# Decomposition time of an electroless bath seeded with catalytic particles

## Statement

Catalytic particles in an electroless bath take up dissolved metal, and their area grows with the metal they take up. The decomposition time $t_d$ is the time at which the concentration of dissolved metal reaches zero. It is calculated under three premises.

1. **Bath.** The bath is closed and well mixed, and its liquid volume is constant. The concentration $c$ counts the moles of dissolved metal, free and complexed, per liquid volume, and $c(0)=c_0$. The reducing agent suffices to reduce all of the metal, and the particles are its sole sink.
2. **Seeds.** At $t=0$ the bath holds $N$ spherical seeds per liquid volume. None is added, removed, broken or merged afterwards. The deposit is dense and has the volume $V_m$ per mole of metal.
3. **Growth.** Deposition is reaction-limited. Each unit of particle area takes up $j$ moles per unit time, where $j$ is independent of radius, time and concentration as long as $c>0$. Growth stops at $c=0$. The growth speed is $v=jV_m$.

Define a length and a time by

$$R=\left(\frac{3c_0V_m}{4\pi N}\right)^{1/3},\qquad t_0=\frac{R}{v}. \tag{1}$$

**Point seeds.** In the limit of vanishing starting radius, and for $0\le t\le t_d$,

$$c(t)=c_0-\frac{4\pi Nv^3t^3}{3V_m},\qquad t_d=t_0=\frac1v\left(\frac{3c_0V_m}{4\pi N}\right)^{1/3}. \tag{2}$$

**Seeds of any sizes.** Let the starting radii $a$ have the finite mean $m_1=\langle a\rangle$ and mean square $m_2=\langle a^2\rangle$, with averages taken by number. With $s=vt$ the thickness of the deposit,

$$\frac{c}{c_0}=1-\frac{P(s)}{R^3},\qquad P(s)=s^3+3m_1s^2+3m_2s. \tag{3}$$

The decomposition time is $t_d=s_d/v$, where $s_d$ is the single positive root of $P(s)=R^3$. It obeys

$$1-\frac{\sqrt{m_2}}{R}\le\frac{t_d}{t_0}\le1. \tag{4}$$

**Speed that depends on concentration.** If premise 3 is changed so that the speed is $v\,(c/c_0)^n$, with reaction order $n\ge0$, point seeds give

$$t_d=\frac{t_0}{3}\,B\!\left(\tfrac13,\,1-n\right)\qquad(0\le n<1), \tag{5}$$

where $B$ is Euler's beta function. For $n\ge1$ the concentration stays positive at all finite times.

## The smallest model: one sphere in one cell

Take a single sphere of radius $r$ in a cell of liquid volume $\Omega=1/N$. A bath of equal seeds is a collection of such cells. They all have the same concentration at each moment, so no net amount of metal passes between them, and one cell represents the bath.

In a time $dt$ the sphere takes up $4\pi r^2j\,dt$ moles. This adds the volume $4\pi r^2jV_m\,dt$, which is a shell of thickness $jV_m\,dt=v\,dt$. The liquid loses the same number of moles. The two variables $r$ and $c$ therefore obey

$$\frac{dr}{dt}=v,\qquad \Omega\,\frac{dc}{dt}=-\frac{4\pi r^2v}{V_m}. \tag{6}$$

By the first equation, the right side of the second is $-\frac{d}{dt}\left(4\pi r^3/3V_m\right)$. The metal in the liquid plus the metal in the sphere is thus constant. For a starting radius that tends to zero,

$$c\,\Omega+\frac{4\pi r^3}{3V_m}=c_0\,\Omega,\qquad r=vt. \tag{7}$$

Division by $\Omega$ gives the concentration in (2). Setting $c=0$ gives $r=R$, so $R$ is the radius of the sphere that contains all the metal of its cell. The surface advances through this distance in the time $R/v$, which proves (2).

The final radius is fixed by the metal balance and does not contain $v$. The final volume of deposit per liquid volume, $\frac{4\pi}{3}NR^3=c_0V_m$, contains neither $v$ nor $N$.

### Consequences

Let $X=1-c/c_0$ be the fraction of the metal that has been deposited, and let $t_X$ be the time at which this fraction is reached. Equations (1) and (2) give

$$X=\left(\frac{t}{t_0}\right)^3,\qquad t_X=X^{1/3}\,t_0. \tag{8}$$

The catalytic area per liquid volume is $4\pi Nv^2t^2$. The rate of loss is $j$ times this area, $-dc/dt=3c_0t^2/t_0^3$. It starts from zero and ends at three times its mean value $c_0/t_0$. At half the decomposition time, one eighth of the metal has been deposited.

If a loss $X$ is read at the time $t_X$ after seeding, the time that remains is

$$t_d-t_X=t_X\left(X^{-1/3}-1\right), \tag{9}$$

which can be evaluated without knowing $N$, $v$ or $V_m$.

Since $t_0\propto N^{-1/3}v^{-1}$, the decomposition time is doubled by halving the speed or by dividing the number of seeds by eight. To lose no more than a fraction $X<1$ during a holding time $\tau$, the bath must satisfy

$$N\le N_{\max}=\frac{3Xc_0V_m}{4\pi v^3\tau^3}. \tag{10}$$

## Proof for seeds of any sizes

The first of equations (6) holds for each particle whatever its size. A seed of radius $a$ therefore has the radius $a+s$ at time $t$, and it has taken $4\pi\left[(a+s)^3-a^3\right]/3V_m$ moles from the liquid. The sum over the seeds in a unit volume is

$$c_0-c=\frac{4\pi N}{3V_m}\left\langle(a+s)^3-a^3\right\rangle=\frac{4\pi N}{3V_m}\left(s^3+3m_1s^2+3m_2s\right).$$

By (1) the prefactor equals $c_0/R^3$, which proves (3). The polynomial $P$ vanishes at $s=0$ and increases without bound for $s>0$, so $P(s)=R^3$ has one positive root.

**Closed form.** Introduce the variance $\sigma^2=m_2-m_1^2$ and the mean radius $y=s+m_1$ of the growing particles. Then $P=y^3-m_1^3+3\sigma^2(y-m_1)$, and the condition $c=0$ becomes

$$y^3+3\sigma^2y=Q,\qquad Q=R^3+m_1^3+3m_1\sigma^2.$$

For $\sigma>0$ put $y=2\sigma\sinh\theta$. The identity $4\sinh^3\theta+3\sinh\theta=\sinh3\theta$ turns the left side into $2\sigma^3\sinh3\theta$, so

$$t_d=\frac1v\left[2\sigma\sinh\!\left(\frac13\operatorname{arsinh}\frac{Q}{2\sigma^3}\right)-m_1\right]. \tag{11}$$

For equal seeds of radius $a$ the variance vanishes and $y=Q^{1/3}$. Then $t_d=\left[(R^3+a^3)^{1/3}-a\right]/v$, which tends to $t_0$ as $a\to0$.

**Bounds.** The coefficients of $P$ are non-negative, so $P(s)\ge s^3$ and hence $s_d\le R$. For the other bound put $b=\sqrt{m_2}$. Because the variance is non-negative, $b\ge m_1$, and

$$(s+b)^3-P(s)=3(b-m_1)s^2+b^3\ge0.$$

At $s=s_d$ this reads $s_d+b\ge R$. Dividing both inequalities by $R$ proves (4). The one-sphere result $t_0$ is therefore an upper bound for any distribution of seed sizes, and it exceeds $t_d$ by at most the fraction $\sqrt{m_2}/R$ of itself. The length against which a seed counts as small is the final radius $R$.

## Two sizes reproduce any distribution

The distribution enters (3) through $m_1$ and $m_2$ alone. Two populations with the same $N$ and the same two moments thus have the same $c(t)$. A single size has $m_2=m_1^2$ and cannot represent a distribution with $\sigma>0$.

Two sizes suffice. For $m_1>0$, give a fraction $f$ of the seeds the radius $a_*$ and let the others be points, with

$$f=\frac{m_1^2}{m_2},\qquad a_*=\frac{m_2}{m_1}. \tag{12}$$

Then $f\le1$, $fa_*=m_1$ and $fa_*^2=m_2$, as required.

As an example, take the exponential distribution $e^{-a/\bar a}/\bar a$ of mean radius $\bar a$. It has $m_1=\bar a$, $m_2=2\bar a^2$ and $\sigma=\bar a$, so $f=1/2$ and $a_*=2\bar a$. The equivalent model is a cell of volume $2/N$ that holds two spheres, one starting as a point and the other with radius $2\bar a$. Its metal is used up when

$$s^3+(s+2\bar a)^3-(2\bar a)^3=2R^3.$$

Expanding and dividing by two gives $s^3+3\bar as^2+6\bar a^2s=R^3$, which is $P(s)=R^3$ for the whole exponential distribution. With $Q=R^3+4\bar a^3$, equation (11) becomes

$$t_d=\frac{\bar a}{v}\left[2\sinh\!\left(\frac13\operatorname{arsinh}\frac{R^3+4\bar a^3}{2\bar a^3}\right)-1\right]. \tag{13}$$

## Proof for a speed that depends on concentration

Return to one point seed in one cell. The metal balance in (7) holds for any growth law, so $c/c_0=1-x^3$ with $x=r/R$. The growth law $dr/dt=v\,(c/c_0)^n$ becomes $t_0\,dx/dt=(1-x^3)^n$. Separation of variables gives

$$t_X=t_0\int_0^{X^{1/3}}\frac{d\xi}{(1-\xi^3)^n}. \tag{14}$$

The integral contains neither $N$ nor $v$. The time to reach a given fraction $X$ is therefore proportional to $N^{-1/3}v^{-1}$ for every order.

For $X=1$ and $n<1$, the substitution $w=\xi^3$ turns the integral into $\frac13\int_0^1w^{-2/3}(1-w)^{-n}\,dw$, which proves (5). At $n=0$, $B(\frac13,1)=3$ restores (2). For $n\ge1$, the inequality $1-\xi^3\le3(1-\xi)$ shows that the integrand is at least $[3(1-\xi)]^{-n}$, whose integral diverges at $\xi=1$. The metal is then not exhausted in a finite time.

For first order, partial fractions give, with $x=X^{1/3}$,

$$\frac{t_X}{t_0}=\frac16\ln\frac{1+x+x^2}{(1-x)^2}+\frac1{\sqrt3}\left(\arctan\frac{2x+1}{\sqrt3}-\frac\pi6\right). \tag{15}$$

## Supply of metal by diffusion

To find how long diffusion can sustain the constant speed, replace perfect mixing near a point seed by the steady diffusion field of an isolated sphere. Let $D$ be the diffusion coefficient of the dissolved metal, let the field tend to the bath value $c$ far away, and let $j$ be constant while the concentration at the surface is positive.

At a distance $\rho$ from the centre, the field $C(\rho)=c-jr^2/(D\rho)$ carries the required inward flow $4\pi r^2j$ by Fick's law. Its surface value is $c_s=c-jr/D$, so

$$\frac{c_s}{c_0}=1-x^3-\delta x,\qquad \delta=\frac{vR}{DV_mc_0}. \tag{16}$$

The surface concentration stays positive up to the root $x_*$ of $1-x^3=\delta x$, which lies between 0 and 1. Under these premises the concentration follows (2) until $t=x_*t_0$. The fraction of metal still dissolved at that moment is $\delta x_*$, which is less than $\delta$.

## Example: a model cobalt bath after filter failure

Consider a model electroless bath for cobalt caps on metal lines, with $c_0$ = 100 mol/m³. Its filter fails at $t=0$, releases catalytic particles into the liquid and removes none afterwards. The assumed parameters are a seed density $N$ = 10⁸ cm⁻³, a growth speed $v$ = 0.5 nm/s and a molar volume of the deposit $V_m$ = 7 cm³/mol. All results below are those of this model.

**One-sphere cell.** Equation (1) gives a final radius $R$ = 1.19 µm and a decomposition time $t_0$ = 39.6 min. The final volume of deposit per liquid volume is 7.0 × 10⁻⁴. The table gives the course of the decomposition from (8) for constant speed, and from (15) for a first-order law with the same initial speed.

| Deposited fraction $X$ | Radius (µm) | $t_X$ for $n=0$ (min) | $t_X$ for $n=1$ (min) |
|---|---|---|---|
| 0.01 | 0.256 | 8.52 | 8.54 |
| 0.5 | 0.942 | 31.4 | 37.1 |
| 0.99 | 1.18 | 39.4 | 94.3 |
| 1 | 1.19 | 39.6 | not reached |

A monitor that responds at $X$ = 0.01 does so after 8.52 min, and by (9) it leaves 31.0 min until the metal is gone. The second half of the metal is deposited in the last 8.16 min.

The first-order law lengthens the time to the first row by 0.25 % and the time to the third row by a factor of 2.39. For the intermediate order $n=1/2$, equation (5) gives $t_d/t_0$ = 1.40, or 55.5 min.

To keep the loss at constant speed within $X$ = 0.01 over a holding time of 480 min, equation (10) requires a seed density of at most 560 cm⁻³.

**Diffusion.** With an assumed $D$ = 5 × 10⁻¹⁰ m²/s, equation (16) has $\delta$ = 0.00170. The constant speed is sustained until $t/t_0$ = 0.9994, when 0.17 % of the cobalt is still dissolved.

**Comparison with the general statement.** Keep $N$ and the constant speed $v$, and give the seeds an exponential distribution with one of three assumed mean radii. The two-sphere cell (13) yields the decomposition times below. The last column is the lower bound in (4), which here equals $1-\sqrt2\,\bar a/R$.

| Mean seed radius $\bar a$ (nm) | $t_d$ (min) | $t_d/t_0$ | Lower bound |
|---|---|---|---|
| 0 (one-sphere cell) | 39.6 | 1 | 1 |
| 10 | 39.2 | 0.992 | 0.988 |
| 100 | 36.0 | 0.909 | 0.881 |
| 500 | 20.1 | 0.509 | 0.404 |

For each of the three distributions the ratio lies between the lower bound and 1, and it falls as the seeds become larger. Relative to the one-sphere value $t_0$, the decomposition time is shorter by 0.85 % for the finest seeds and by 49 % for the coarsest.

At constant speed the concentration falls ever faster and reaches zero at $t_0$ for point seeds and earlier for larger seeds, whereas the first-order law follows the point-seed curve at first and then leaves a tail beyond $t_0$. The curves show $c/c_0$ against time from (2) and (15) for point seeds, and from (3) for exponential distributions with $\bar a$ = 100 nm and 500 nm. All have $N$ = 10⁸ cm⁻³ and the initial speed $v$ = 0.5 nm/s.

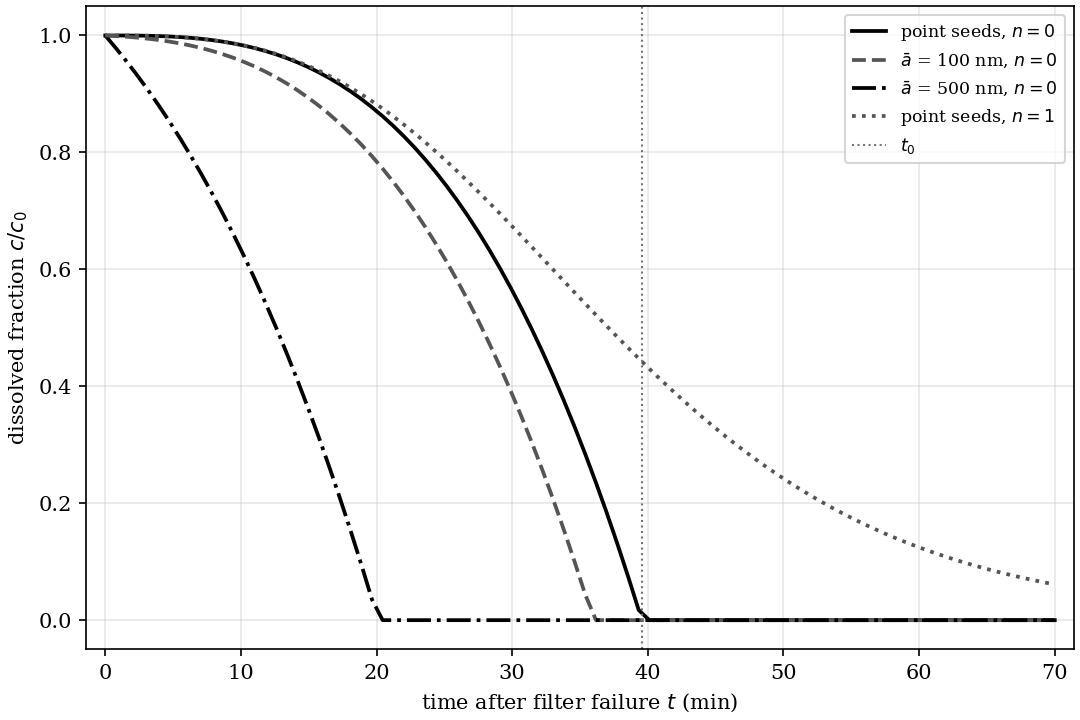

